# Mean carbonate content when buried groups decompose during growth

A film grows by atomic layer deposition and buries carbonate groups as it rises. The groups then decompose while later layers are added. The six problems below derive the depth profile and the mean content at the end of growth, then apply both to lanthanum oxide.

**Conventions.** The height $z$ is measured from the substrate, so $z=0$ is the bottom of the film and $z=h$ its top. $C$ is the number of carbonate groups per volume of film. An overbar marks a mean over the thickness.

**Premises.**

1. The film rises at a constant speed $v$. With growth per cycle $g$ and cycle time $\tau$, $v=g/\tau$.
2. Each newly buried layer starts with the same concentration $C_0$.
3. Each group decomposes irreversibly with the same probability per time $k$, whatever its depth.
4. The gaseous product leaves the film at once and is not taken up again.
5. Decomposition leaves the thickness of a layer unchanged.
6. Concentrations refer to the moment at which growth stops, unless a later time is named.

## Problem 1: From age to depth profile

Find the concentration at height $z$ in a film that has just reached thickness $h$. Where is it largest?

### Solution

The growing surface passes height $z$ at time $z/v$ and reaches $h$ at time $h/v$. The material at $z$ has therefore been buried for

$$t_{\mathrm{age}}(z)=\frac{h-z}{v}.$$

By premises 3 and 4, the concentration in a given layer obeys

$$\frac{dC}{dt}=-kC,$$

with the value $C_0$ at burial. Its solution is $C_0e^{-kt_{\mathrm{age}}}$, and inserting the age gives

$$C(z)=C_0\,e^{-k(h-z)/v}.$$

The derivative $dC/dz=(k/v)\,C$ is positive, so the concentration rises all the way from the bottom to the top. The top has $C_0$, because its material has had no time to decompose. The bottom has $C_0e^{-kh/v}$.

The profile has one length scale,

$$\ell=\frac{v}{k},$$

the thickness grown in the mean lifetime $1/k$ of a group. Going down by $\ell$ lowers the concentration by a factor $e$.

## Problem 2: The mean over the thickness

Calculate the mean concentration $\bar C$. Confirm it by a balance of the groups per area that does not use the profile.

### Solution

**By integration.** The mean is the integral of the profile divided by the thickness:

$$\bar C=\frac1h\int_0^h C_0e^{-k(h-z)/v}\,dz.$$

Substitute the depth below the top, $s=h-z$:

$$\bar C=\frac{C_0}{h}\int_0^h e^{-ks/v}\,ds
=C_0\,\frac{v}{kh}\left[1-e^{-kh/v}\right].$$

This is the main result. With the dimensionless number

$$x=\frac{kh}{v}=\frac{h}{\ell},$$

it reads

$$\bar C=C_0F(x),\qquad F(x)=\frac{1-e^{-x}}{x}.$$

Since $h/v$ is the total growth time, $x$ is that time measured in mean lifetimes of a group.

**By balance.** Let $S=\bar C h$ be the number of groups per area. Growth adds $C_0v$ per area and time, and decomposition removes $kS$, because each group has the same rate at every depth. Hence

$$\frac{dS}{dt}=C_0v-kS,\qquad S(0)=0,$$

with the solution

$$S(t)=\frac{C_0v}{k}\left(1-e^{-kt}\right).$$

At $t=h/v$, division by $h$ returns the same $\bar C$.

**A hold after growth.** If the film stays at the growth temperature for a further time $t_{\mathrm h}$, every layer ages by the same amount. The profile and the mean are then both multiplied by $e^{-kt_{\mathrm h}}$, and the shape of the profile is kept.

## Problem 3: Thin films, thick films and the upper half

(a) Show that $\bar C$ falls as the film gets thicker, and find its forms for small and large $x$.

(b) What happens to the number of groups per area?

(c) What share of the groups sits in the upper half of the film?

### Solution

**(a)** Write the factor as an integral over the relative depth $u=s/h$:

$$F(x)=\int_0^1e^{-xu}\,du.$$

For every $u>0$ the integrand falls as $x$ grows, so $F$ falls too. At fixed $k$, $v$ and $C_0$, a thicker film has a lower mean concentration. For $x>0$ the integrand lies between $e^{-x}$ and 1, which places the mean between the bottom and top values.

For small $x$, expansion of the exponential gives

$$\bar C= C_0\left(1-\frac{x}{2}+\dots\right).$$

The factor one half arises because the average age is half of the growth time. For large $x$ the exponential vanishes and

$$\bar C\to\frac{C_0}{x}=\frac{C_0v}{kh}.$$

**(b)** The number per area is

$$S=C_0\ell\left(1-e^{-h/\ell}\right).$$

It rises with thickness and tends to $C_0\ell$. At this limit, burial supplies groups as fast as decomposition removes them. The mean of a thick film falls as $1/h$ because a bounded number of groups is divided by a growing thickness. The top concentration remains $C_0$ throughout.

**(c)** The upper half covers depths from 0 to $h/2$. Its share of all groups is

$$p_{\mathrm{up}}=\frac{1-e^{-x/2}}{1-e^{-x}}=\frac{1}{1+e^{-x/2}},$$

where the second form follows from $1-e^{-x}=(1-e^{-x/2})(1+e^{-x/2})$. The share exceeds one half for every $x>0$ and tends to 1 for large $x$.

## Problem 4: Counting cycles

Atomic layer deposition adds material in steps. Suppose that each cycle adds a layer of thickness $g$ at one instant, and that successive layers are a time $\tau$ apart. Find the mean after $n$ layers and compare it with the result for steady growth.

### Solution

Count just after layer $n$ has been added. The newest layer has age 0, the one below it age $\tau$, and the first layer age $(n-1)\tau$. With $y=k\tau$, the mean is a geometric sum:

$$\bar C_n=\frac{C_0}{n}\sum_{m=0}^{n-1}e^{-my}
=\frac{C_0}{n}\,\frac{1-e^{-ny}}{1-e^{-y}}.$$

The thickness is $h=ng$ and the speed is $v=g/\tau$, so $x=kh/v=ny$. Division by the steady-growth result cancels the numerator:

$$\frac{\bar C_n}{\bar C}=\frac{y}{1-e^{-y}}.$$

This ratio contains neither the number of cycles nor the thickness. It can be bounded for $y>0$:

- From $1-e^{-y}<y$, the ratio is larger than 1.
- From $e^{y}>1+y$ follows $1-e^{-y}>y/(1+y)$, so the ratio is smaller than $1+y$.

The relative excess of the stepwise mean is therefore smaller than $k\tau$. Its leading term is $k\tau/2$.

Just before the next layer arrives, all layers are older by $\tau$. The ratio is then

$$\frac{y\,e^{-y}}{1-e^{-y}}=\frac{y}{e^{y}-1}<1.$$

The steady-growth formula thus lies between the stepwise values at the start and at the end of a waiting period.

## Problem 5: Finding the rate from two thicknesses

Two films are grown with equal $C_0$, $k$ and $v$. One has thickness $h$ and mean $\bar C_1$, the other has thickness $2h$ and mean $\bar C_2$.

(a) Obtain $k$ and $C_0$ from the two means.

(b) Evaluate them for a model oxide with made-up readings: $\bar C_1=$ 6.0 × 10²⁰ cm⁻³ at $h=$ 10 nm and $\bar C_2=$ 4.5 × 10²⁰ cm⁻³ at twice that thickness, both grown at 0.01 nm/s.

(c) How does an error in the ratio of the means affect $x$?

### Solution

**(a)** Let $x=kh/v$ belong to the thinner film. The ratio of the means is

$$r=\frac{\bar C_2}{\bar C_1}=\frac{F(2x)}{F(x)}
=\frac{1-e^{-2x}}{2(1-e^{-x})}=\frac{1+e^{-x}}{2}.$$

The unknown $C_0$ has cancelled. Solving for $x$ gives

$$x=-\ln(2r-1),\qquad k=-\frac{v}{h}\ln(2r-1).$$

For positive, finite $x$ the ratio lies between one half and 1. A ratio outside this interval contradicts at least one premise or contains a measuring error.

The same relation gives $1-e^{-x}=2(1-r)$. From $\bar C_1=C_0F(x)$ then follows

$$C_0=\frac{\bar C_1\,x}{2(1-r)}.$$

**(b)** The readings give $r=$ 0.750 and $x=$ 0.693. The rate is $k=$ 6.93 × 10⁻⁴ s⁻¹, and the concentration at burial is $C_0=$ 8.32 × 10²⁰ cm⁻³. This is the concentration at the top of both films.

**(c)** Differentiation gives

$$\frac{dx}{dr}=-\frac{2}{2r-1}=-2e^{x}.$$

A given small error in $r$ therefore causes an error in $x$ that grows exponentially with the thickness of the thinner film. The reason is visible in the ratio: for large $x$ it approaches one half, whatever the rate.

## Problem 6: Carbonate in La₂O₃ at 350 °C

A model La₂O₃ film is grown at 350 °C in 200 cycles of 10 s each. Its buried carbonate decomposes by

$$\mathrm{CO_3^{2-}\to O^{2-}+CO_2},$$

and the CO₂ escapes. The composition is written La₂O₃(CO₂)$_q$, where $q$ is the number of carbonate groups per La₂O₃ unit.

The assumed parameters of the model are:

- growth per cycle $g=$ 0.1 nm;
- carbonate at burial $q_0=$ 0.10 per La₂O₃ unit;
- a rate $k=\nu e^{-E/(k_{\mathrm B}T)}$ with $\nu=$ 10¹³ s⁻¹ and $E=$ 2.0 eV;
- one La₂O₃ unit per hexagonal cell, with the cell volume of the A-type solid at room temperature, kept at the growth temperature and for every $q$.

The compiled lattice constants are $a=$ 3.934 Å (Santana 2016) and $c=$ 6.13 Å (Rustad 2011).

(a) Find $C_0$, $k$ and $x$.

(b) Find the profile, the mean concentration and the mean atomic fraction of carbon.

(c) Compare films of half and double the thickness.

(d) Which cycle time lowers the mean carbonate content to 0.03 per La₂O₃ unit, if $g$, $q_0$ and the number of cycles stay the same?

### Solution

**(a) Parameters.** The base of the hexagonal cell is a rhombus with sides $a$ and an angle of 120° between them. The cell volume is

$$V=\frac{\sqrt3}{2}a^2c,$$

which is 82.2 Å³. The concentration at burial is $C_0=q_0/V=$ 1.22 × 10²¹ cm⁻³.

The temperature is $T=$ (350 + 273.15) K $=$ 623.15 K, and the rate becomes $k=$ 6.68 × 10⁻⁴ s⁻¹. The film is $h=ng=$ 20 nm thick and grows at $v=g/\tau=$ 0.0100 nm/s. These values give

$$x=\frac{kh}{v}=nk\tau,$$

which equals 1.34. The length scale of the profile is $\ell=v/k=$ 15.0 nm.

**(b) Profile and mean.** The profile of Problem 1 gives these concentrations:

| Place in the film | Carbonate (cm⁻³) | Fraction of $C_0$ |
|---|---|---|
| top, $z=h$ | 1.22 × 10²¹ | 1 |
| middle, $z=h/2$ | 6.24 × 10²⁰ | 0.513 |
| bottom, $z=0$ | 3.20 × 10²⁰ | 0.263 |

The mean follows from Problem 2:

$$\bar C=C_0\,\frac{v}{kh}\left[1-e^{-kh/v}\right].$$

Its value is 6.71 × 10²⁰ cm⁻³, or 0.552 of $C_0$. The upper half of the film holds a share 0.661 of all carbonate groups.

The mean number of groups per La₂O₃ unit is $\bar q=q_0F(x)=$ 0.0552. One unit La₂O₃(CO₂)$_q$ contains $5+3q$ atoms, of which $q$ are carbon. Summed over the film, the atomic fraction of carbon is

$$f_{\mathrm C}=\frac{\bar q}{5+3\bar q},$$

which is 1.07 %.

The stepwise count of Problem 4, taken just after the last layer, exceeds the steady-growth mean by 0.334 %. This is below the bound $k\tau$, here 0.668 %.

**(c) Other thicknesses.** With the same cycle, the model gives:

| Thickness (nm) | Top (cm⁻³) | Mean (cm⁻³) | Groups per area (cm⁻²) |
|---|---|---|---|
| 10 | 1.22 × 10²¹ | 8.88 × 10²⁰ | 8.88 × 10¹⁴ |
| 20 | 1.22 × 10²¹ | 6.71 × 10²⁰ | 1.34 × 10¹⁵ |
| 40 | 1.22 × 10²¹ | 4.24 × 10²⁰ | 1.70 × 10¹⁵ |

The mean falls with thickness, while the number per area rises towards $C_0v/k=$ 1.82 × 10¹⁵ cm⁻². The top concentration is the same in all three films, so a lower mean does not indicate a cleaner top surface.

The carbonate concentration at the end of growth is plotted against the film thickness, for growth at 350 °C with a cycle time of 10 s, $g=$ 0.1 nm and $q_0=$ 0.10. The top stays at $C_0$, while the mean and the bottom value both fall as the film gets thicker. The mean lies between the top and bottom values at every thickness shown.

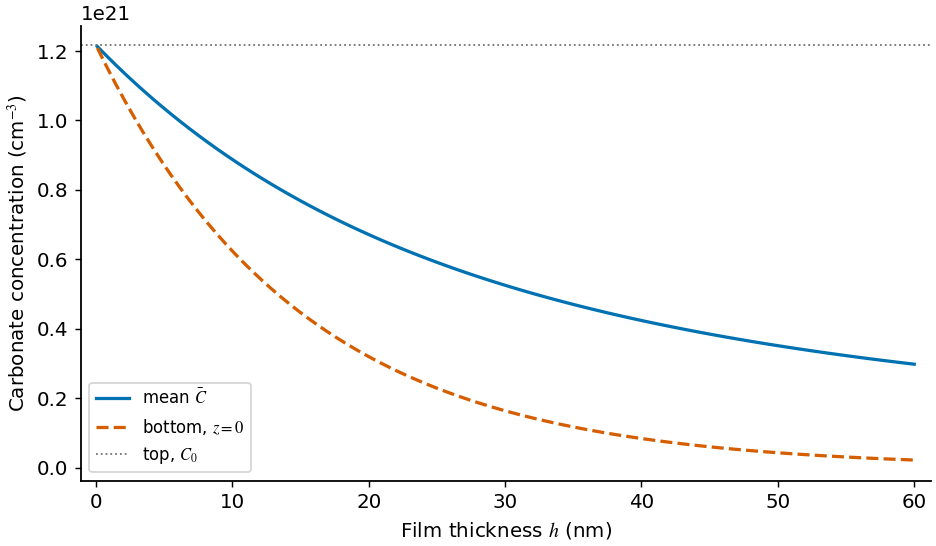

**(d) Cycle time.** The target requires $F(x)=f$ with $f=$ 0.300, the target content divided by $q_0$. Because $F$ falls steadily from 1 to 0, there is one positive solution. To find it, set $x=1/f+w$ in $1-e^{-x}=fx$. This gives

$$we^{w}=-\frac{e^{-1/f}}{f},\qquad
x=\frac1f+W_0\!\left(-\frac{e^{-1/f}}{f}\right),$$

where $W_0$ is the principal branch of the Lambert function. The other real branch returns $x=0$, which the division by $x$ in $F$ excludes.

The solution is $x=$ 3.20. Since $x=nk\tau$, the required cycle time is

$$\tau=\frac{x}{nk},$$

or 23.9 s instead of 10 s. The longer cycle gives the buried carbonate more time to decompose before growth stops. The newest layer still has the concentration $C_0$ at that moment, so the film remains richest at its top.